# Solution key: parameters of a parametrically squeezed torsional resonator

## Problem

A silicon plate on a torsion suspension turns through a small angle $\theta$ above two electrodes at the same voltage $V(t)$. The capacitance is $C(\theta)=C_0+\tfrac12 C_2\theta^2$ with $C_2>0$, and angles are in radians. The voltage is

$$V(t)=V_0-V_p\sin 2\omega_0t ,$$

where $\omega_0=2\pi f_0$ is the resonance frequency with the voltages applied. The motion is resolved into quadratures,

$$\theta=X\cos\omega_0t+Y\sin\omega_0t .$$

The following readings were made for this exercise. The variances are $s_X=\langle X^2\rangle$ and $s_Y=\langle Y^2\rangle$. The times $t_X,t_Y$ are the decay times of the exponential autocorrelations of $X$ and $Y$.

| Quantity | Reading | Relative standard error |
|---|---|---|
| $s_X$ | 4.21 × 10⁻⁹ rad² | 4 % |
| $s_Y$ | 1.03 × 10⁻⁹ rad² | 2 % |
| $t_X$ | 41 ms | 4 % |
| $t_Y$ | 9.9 ms | 2 % |

The four errors are independent and include rounding. The conditions, taken as free of error, are $T=$ 300 K, $f_0=$ 100 kHz, $V_0=$ 2 V and $V_p=$ 10 mV.

(a) Derive the steady variances below threshold and the limit of squeezing. (b) Infer the pump depth $r$, the stiffness $\kappa$, the damping rate $\gamma$ and $C_2$. (c) Derive their standard errors. (d) Test the model with the unused reading $t_X$. (e) Find the effect of a phase error of 0.03 rad in the quadrature reference.

## (a) Forward model (8 points)

**Pump.** At given voltage the electrostatic torque is $\tfrac12V^2\,dC/d\theta=\tfrac12C_2V^2\theta$. It lowers the mechanical stiffness $\kappa_m$ by $\tfrac12C_2V^2$. Squaring $V(t)$ gives the total stiffness

$$\kappa+C_2V_0V_p\sin2\omega_0t+\tfrac14C_2V_p^2\cos4\omega_0t,$$

$$\kappa=\kappa_m-\tfrac12C_2\left(V_0^2+\tfrac12V_p^2\right).$$

Define $h=C_2V_0V_p/\kappa$ and let $J=\kappa/\omega_0^2$ be the moment of inertia. The $4\omega_0$ term averages to zero when multiplied by two factors of frequency $\omega_0$, so it drops out of the averaged equations below. The remaining equation of motion is

$$\ddot\theta+\gamma\dot\theta+\omega_0^2(1+h\sin2\omega_0t)\theta=\tau(t)/J .$$

The thermal torque $\tau$ is classical white noise with

$$\langle\tau(t)\tau(t')\rangle=2k_BTJ\gamma\,\delta(t-t').$$

**Slow equations.** Impose $\dot X\cos\omega_0t+\dot Y\sin\omega_0t=0$. Then $\dot\theta=\omega_0(-X\sin\omega_0t+Y\cos\omega_0t)$, and the equation of motion becomes

$$\dot X=-\frac{G}{\omega_0}\sin\omega_0t,\qquad \dot Y=\frac{G}{\omega_0}\cos\omega_0t,$$

$$G=-\gamma\dot\theta-h\omega_0^2\theta\sin2\omega_0t+\tau/J .$$

For $\gamma\ll\omega_0$ and $h\ll1$, average over one period with $X$ and $Y$ held fixed:

$$\dot X=-\left(\frac{\gamma}{2}-\frac{h\omega_0}{4}\right)X+\xi_X,\qquad
\dot Y=-\left(\frac{\gamma}{2}+\frac{h\omega_0}{4}\right)Y+\xi_Y .$$

The damping of $X$ vanishes at $h_t=2\gamma/\omega_0=2/Q$, where $Q=\omega_0/\gamma$. With $r=h/h_t$ the two damping rates are $\tfrac12\gamma(1\mp r)$, the upper sign belonging to $X$.

**Noise.** The mean of $\sin^2$ or $\cos^2$ is $\tfrac12$, so each slow force has the correlator $D\,\delta(t-t')$ with

$$D=\frac{2k_BTJ\gamma}{2J^2\omega_0^2}=\gamma s_0,\qquad s_0=\frac{k_BT}{\kappa}.$$

The mean of $\sin\cos$ is zero, so $\xi_X$ and $\xi_Y$ are uncorrelated.

**Variances.** The moment equations are

$$\dot s_X=-\gamma(1-r)s_X+\gamma s_0,\qquad \dot s_Y=-\gamma(1+r)s_Y+\gamma s_0 .$$

For $0\le r<1$ the steady values are

$$\boxed{s_X=\frac{s_0}{1-r},\qquad s_Y=\frac{s_0}{1+r}}$$

The covariance obeys $\frac{d}{dt}\langle XY\rangle=-\gamma\langle XY\rangle$ and vanishes in the steady state. A quadrature $X\cos\varphi+Y\sin\varphi$ therefore has the variance $s_X\cos^2\varphi+s_Y\sin^2\varphi\ge s_Y$, so no other quadrature is quieter than $Y$.

**Limit.** For $r\ge1$ the first moment equation gives $\dot s_X\ge\gamma s_0>0$, so there is no steady state. A steady state thus requires $r<1$, and

$$\frac{s_Y}{s_0}=\frac1{1+r}>\frac12 .$$

The reduction of variance stays below a factor of 2, or 3.01 dB, and approaches it as $r\to1$. The premises are a linear resonator, a constant resonant pump, white thermal torque and no feedback.

The plot below shows both steady variances, in units of the unpumped variance $s_0$, against the pump depth $r$ on a logarithmic vertical scale. From their common value at $r=0$, $s_X$ rises ever more steeply towards threshold, while $s_Y$ falls slowly and stays above the limit $s_0/2$.

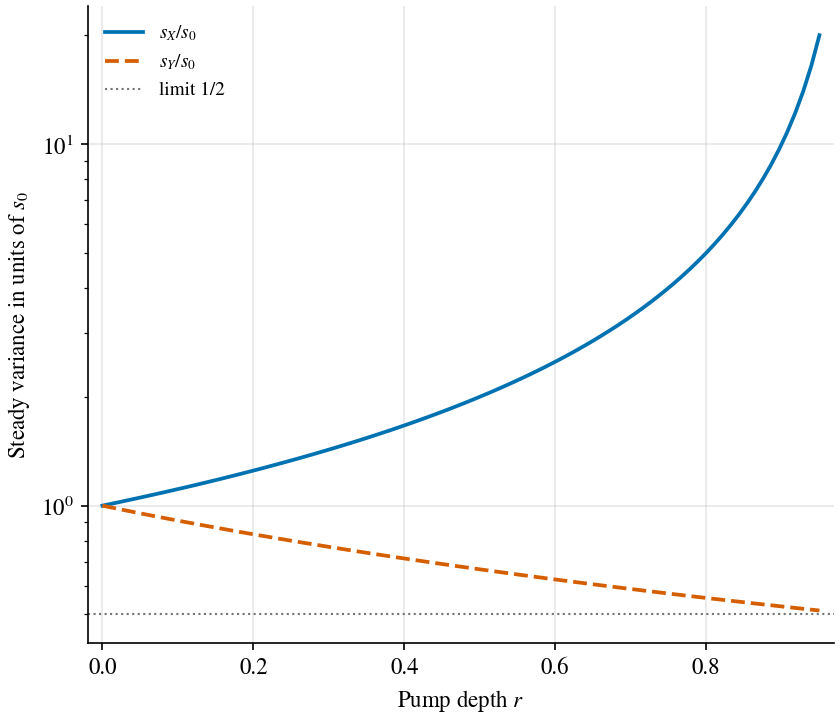

## (b) Inversion (6 points)

The sum of the inverse variances does not contain $r$:

$$\frac1{s_X}+\frac1{s_Y}=\frac{2}{s_0}.$$

Hence

$$r=\frac{s_X-s_Y}{s_X+s_Y},\qquad s_0=\frac{2s_Xs_Y}{s_X+s_Y},\qquad \kappa=\frac{k_BT}{s_0}.$$

The readings give $r=$ 0.607 and $s_0=$ 1.66 × 10⁻⁹ rad². The variance without squeezing is thus inferred from the pumped data. The stiffness is $\kappa=$ 2.50 × 10⁻¹² N m per radian, and the moment of inertia is $J=\kappa/\omega_0^2=$ 6.34 × 10⁻²⁴ kg m².

The decay time $t_Y$ is the inverse of the damping rate of $Y$, so

$$\gamma=\frac{2}{t_Y(1+r)} .$$

This gives $\gamma=$ 126 s⁻¹ and $Q=$ 5000. The stiffness modulation is $h=2r/Q=$ 2.43 × 10⁻⁴. Both $\gamma/\omega_0$ and $h$ are below one thousandth, in line with the premises of the averaging.

From $h\kappa=C_2V_0V_p$ follows

$$C_2=\frac{2r\kappa\gamma}{\omega_0V_0V_p}
=\frac{k_BT}{\omega_0V_0V_pt_Y}\,\frac{s_X^2-s_Y^2}{s_X^2s_Y}.$$

The result is $C_2=$ 3.04 × 10⁻¹⁴ F per square radian.

At fixed $\kappa$ and $\gamma$, the depth $r$ is proportional to $V_0V_p$. The threshold product is therefore $V_0V_p/r=$ 0.0330 V², provided that $V_0^2+\tfrac12V_p^2$ is held constant while the product is changed.

## (c) Propagation of errors (6 points)

Let $\epsilon_X,\epsilon_Y,\epsilon_t$ be the small relative errors of $s_X,s_Y,t_Y$. Differentiating the inversion formulas gives, to first order,

$$\delta r=\frac{1-r^2}{2}(\epsilon_X-\epsilon_Y),$$

$$\frac{\delta\kappa}{\kappa}=-\frac{(1-r)\epsilon_X+(1+r)\epsilon_Y}{2},$$

$$\frac{\delta\gamma}{\gamma}=-\epsilon_t-\frac{1-r}{2}(\epsilon_X-\epsilon_Y).$$

The inferred $r$, $\kappa$ and $\gamma$ share the same data errors, so their errors may not be combined as independent ones in $C_2$. Adding the signed contributions of $r$, $\kappa$ and $\gamma$ first gives

$$\frac{\delta C_2}{C_2}=\frac{(1-r)^2}{2r}\epsilon_X-\frac{1+r^2}{2r}\epsilon_Y-\epsilon_t .$$

In each expression the coefficients of the independent errors are now multiplied by their standard errors and added in quadrature.

| Parameter | Inferred value | Standard error |
|---|---|---|
| $r$ | 0.607 | 0.014 |
| $\kappa$ | 2.50 × 10⁻¹² N m | 1.8 % |
| $\gamma$ | 126 s⁻¹ | 2.2 % |
| $C_2$ | 3.04 × 10⁻¹⁴ F | 3.1 % |

Two consequences follow.

- A common scale error of both variances has $\epsilon_X=\epsilon_Y$. It leaves $r$ and $\gamma$ unchanged and passes in full, with opposite sign, into $\kappa$ and $C_2$.
- Since $(1+r^2)/(2r)\ge1$, the relative error of $s_Y$ enters $C_2$ undiminished at every depth below threshold.

The squeezing in decibels is $S=10\log_{10}(1+r)$, with

$$\delta S=\frac{10}{\ln10}\,\frac{\delta r}{1+r}.$$

The data give $S=$ 2.06 dB with a standard error of 0.038 dB. At the inferred $\kappa$ and the given $T$, the lower bound for the steady variance of any quadrature is $s_0/2=$ 8.28 × 10⁻¹⁰ rad². Its relative standard error equals that of $\kappa$, because $s_0=k_BT/\kappa$.

## (d) Test with the unused reading (3 points)

Both quadratures receive noise of the same strength. The steady variances and decay times therefore satisfy

$$\frac{s_X}{t_X}=\frac{s_Y}{t_Y}=\frac{\gamma s_0}{2},\qquad
\rho=\frac{t_Xs_Y}{t_Ys_X}=1 .$$

The readings give $\rho=$ 1.01. The relative errors of the four independent readings add in quadrature to a standard error of 0.063. The deviation from 1 is smaller than this, so the reading $t_X$ is consistent with the model.

## (e) Error of the reference phase (3 points)

If the reference is rotated by $\varphi$, the recorded quadratures are $X'=X\cos\varphi+Y\sin\varphi$ and $Y'=-X\sin\varphi+Y\cos\varphi$. Because $\langle XY\rangle=0$, the sum of the variances is unchanged, while their difference is multiplied by $\cos2\varphi$. The inversion then returns

$$r'=r\cos2\varphi,\qquad
\frac{\kappa'}{\kappa}=\frac{1-r^2}{1-r^2\cos^22\varphi}.$$

Both inferred values are too low for a small nonzero $\varphi$ and $0<r<1$. For a true depth equal to the value found in (b) and $\varphi=$ 0.03 rad, the shift of $r$ is −0.0011 and that of $\kappa$ is −0.21 %. Each is smaller in magnitude than the corresponding standard error in (c).